\section*{Question}

A spinless particle of mass $m$ moves in the Coulomb field of a fixed point charge $Ze$. Lengths are in units of $\hbar/(mc_0)$, where $c_0$ is the speed of light, and the total energy, rest energy included, is $\varepsilon\,mc_0^2$. With $g=Z\alpha$ and $u=r\psi$, the Klein--Gordon equation for s-states is
\begin{equation}
-u''+\frac{c}{r^2}\,u-\frac{2\varepsilon g}{r}\,u=(\varepsilon^2-1)\,u,\qquad c=-g^2 .
\label{kg}
\end{equation}
Square-integrable means $\int_0^\infty|u|^2\,dr<\infty$.

(a) For which integers $Z$ from 1 to 83 does square-integrability alone fix the solution at the origin, up to a factor?

(b) For $g<1/2$, find the level with $u=r^s e^{-\kappa r}$, $\kappa>0$, under the boundary condition
\begin{equation}
\lim_{r\to0} r^{-s_-}u(r)=0,\qquad s_\pm=\frac12\pm\nu,\qquad \nu=\sqrt{c+\frac14}.
\label{bc}
\end{equation}

\section*{An attempt that is wrong}

\textbf{Everything in this section belongs to the wrong attempt.}

Near the origin $u\sim r^{s_\pm}$. The exponents are real for $c\ge-1/4$, and therefore
\begin{equation}
c\ge-\frac14\quad\Longrightarrow\quad\mbox{square-integrability alone fixes the solution.}
\label{wrong}
\end{equation}
Since $c=-(Z\alpha)^2$, this covers $Z\le1/(2\alpha)$, that is, $Z=1,\dots,68$.

In part (b) the boundary condition is then redundant, and any square-integrable solution will do. Take $s=s_-$. Because $s_->0$, the function $r^{s_-}e^{-\kappa r}$ is square-integrable. Inserting it in (\ref{kg}) gives
\begin{equation}
\varepsilon_{\rm wrong}=\sqrt{s_-}=\sqrt{\frac12-\sqrt{\frac14-g^2}} .
\label{wrongE}
\end{equation}

\textbf{Wrong answers:} (a) $Z=1$ to 68; (b) equation (\ref{wrongE}).

\section*{The symptom}

Let the charge go to zero. Then $s_-\to0$ and $\varepsilon_{\rm wrong}\to0$, so the binding energy $(1-\varepsilon)mc_0^2$ tends to the full rest energy while the attraction disappears.

A second check uses the attempt's own criterion. The function with $s=s_+$ is square-integrable too, and it belongs to a different energy. A criterion said to fix the solution has admitted two behaviours at the origin.

\section*{The faulty line}

The fault is (\ref{wrong}). The value $c=-1/4$ is where $\nu=0$ and the exponents turn complex. Uniqueness requires something else: one of the two behaviours must fail to be square-integrable. That happens from $\nu=1$ on, which is $c=3/4$.

\section*{Mended derivation}

\textbf{Step 1: the criterion.} Put $u=r^s$ into the leading terms of (\ref{kg}). The indicial equation $s(s-1)=c$ has the roots $s_\pm$, and the $1/r$ term does not enter it. For real $\nu$, the integral $\int_0 r^{2s}\,dr$ converges if and only if $s>-1/2$. The root $s_+$ meets this condition. The root $s_-$ meets it if and only if $\nu<1$. At $\nu=1$ the integrand is $1/r$ and the integral diverges logarithmically. Hence:
\begin{itemize}
\item $c\ge3/4$: one behaviour is square-integrable and the solution at the origin is fixed (limit point).
\item $-1/4\le c<3/4$: both behaviours are square-integrable (limit circle). At $c=-1/4$ they are $r^{1/2}$ and $r^{1/2}\ln r$.
\item $c<-1/4$: both behaviours have modulus $r^{1/2}$ and are square-integrable (limit circle).
\end{itemize}

\textbf{Step 2: the missing condition.} Let $-1/4<c<0$, as in part (b), and write $u\simeq A\,r^{s_-}+B\,r^{s_+}$. Here $s_+-s_-=2\nu<1$, so the correction $r^{s_-+1}$ from the Coulomb term is of higher order than $r^{s_+}$, and $A$ and $B$ are well defined. For two such functions,
\begin{equation}
\lim_{r\to0}\left(\bar u_1u_2'-\bar u_1'u_2\right)=2\nu\left(\bar A_1B_2-\bar B_1A_2\right).
\label{wr}
\end{equation}
At fixed Coulomb coefficient, a self-adjoint operator requires this to vanish throughout its domain, which fixes one real ratio $A:B$, with $A=0$ and $B=0$ included. This ratio is the one parameter. Condition (\ref{bc}) is the choice $A=0$.

\textbf{Step 3: below $-1/4$.} Drop the Coulomb term and consider $-u''+(c/r^2)u=-\kappa^2u$ with $\sigma=\sqrt{-c-1/4}>0$. The real decaying solution depends on $\kappa r$ alone and behaves near the origin as $\sqrt r\,\sin(\sigma\ln(\kappa r)+\delta)$, with $\delta$ independent of $\kappa$. A self-adjoint boundary condition prescribes the form $\sqrt r\,\sin(\sigma\ln r+\beta)$ up to a factor, with real $\beta$. Matching gives $\sigma\ln\kappa_n+\delta=\beta+n\pi$ for every integer $n$, so
\begin{equation}
\frac{\kappa_n^2}{\kappa_{n+1}^2}=e^{-2\pi/\sigma}.
\label{ratio}
\end{equation}
The eigenvalues $-\kappa_n^2$ have no lower bound, whatever $\beta$ is. This is the collapse that begins below $c=-1/4$.

\textbf{Step 4: part (a).} For every $Z\ge1$, $c=-(Z\alpha)^2<0<3/4$. \textbf{Square-integrability alone fixes the s-wave solution for no $Z$ in the list.} Between $Z=68$ and $Z=69$ the coefficient $c$ passes $-1/4$; a boundary condition is needed on both sides.

\textbf{Step 5: part (b).} Differentiation gives
\begin{equation}
\left(r^se^{-\kappa r}\right)''=\left[\frac{s(s-1)}{r^2}-\frac{2s\kappa}{r}+\kappa^2\right]r^se^{-\kappa r}.
\end{equation}
Comparison with (\ref{kg}) yields
\begin{equation}
s(1-s)=g^2,\qquad s\kappa=\varepsilon g,\qquad \kappa^2=1-\varepsilon^2 .
\end{equation}
Squaring the second relation and inserting the other two gives $s^2(1-\varepsilon^2)=\varepsilon^2s(1-s)$, hence $\varepsilon^2=s$. Since $s$, $\kappa$ and $g$ are positive, so is $\varepsilon$. Condition (\ref{bc}) excludes $s_-$ and leaves $s_+$:
\begin{equation}
\varepsilon=\sqrt{s_+}=\sqrt{\frac12+\sqrt{\frac14-(Z\alpha)^2}} .
\label{right}
\end{equation}
As $g\to0$, $(1-\varepsilon)/g^2\to1/2$. The binding energy now vanishes with the charge, and the symptom is gone.

\section*{Size of the error}

In part (a) the attempt misclassifies 68 values of $Z$. In part (b) the relations $s_++s_-=1$ and $s_+s_-=g^2$ give
\begin{equation}
\left(\sqrt{s_+}-\sqrt{s_-}\right)^2=1-2g,
\qquad
\varepsilon-\varepsilon_{\rm wrong}=\sqrt{1-2Z\alpha}.
\label{err}
\end{equation}
The wrong energy is too low by $\sqrt{1-2Z\alpha}\;mc_0^2$. For three charges, in units of $mc_0^2$:

\begin{center}
\begin{tabular}{cccc}
\hline
$Z$ & $\varepsilon_{\rm wrong}$ & $\varepsilon$ & error \\
\hline
14 & 0.1027 & 0.9947 & 0.8920 \\
32 & 0.2406 & 0.9706 & 0.7300 \\
50 & 0.3977 & 0.9175 & 0.5199 \\
\hline
\end{tabular}
\end{center}

By (\ref{err}) the error shrinks as $Z$ grows and tends to zero as $Z\alpha\to1/2$, where $s_+$ and $s_-$ merge. It is largest for weak charges, where it approaches the whole rest energy.

The correct and the wrong energy start near opposite ends of the scale and approach each other ever faster as $Z$ grows, with a small gap left at the last charge. The curves show $\varepsilon$ from (\ref{right}) and $\varepsilon_{\rm wrong}$ from (\ref{wrongE}) against $Z$, drawn as a continuous variable from 1 to 68, the last integer with $Z\alpha<1/2$.

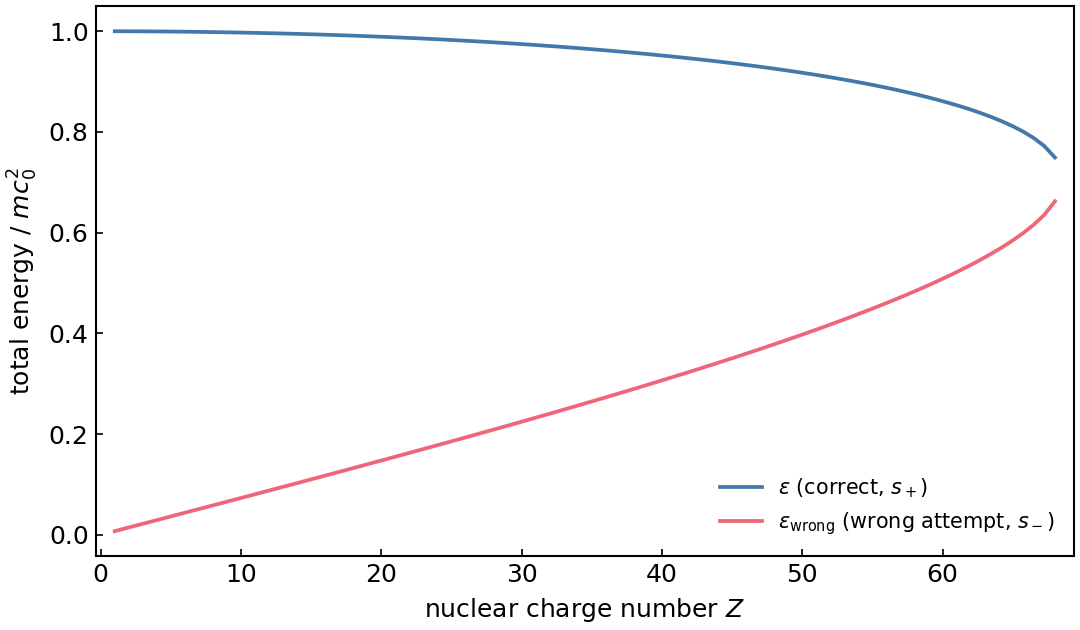

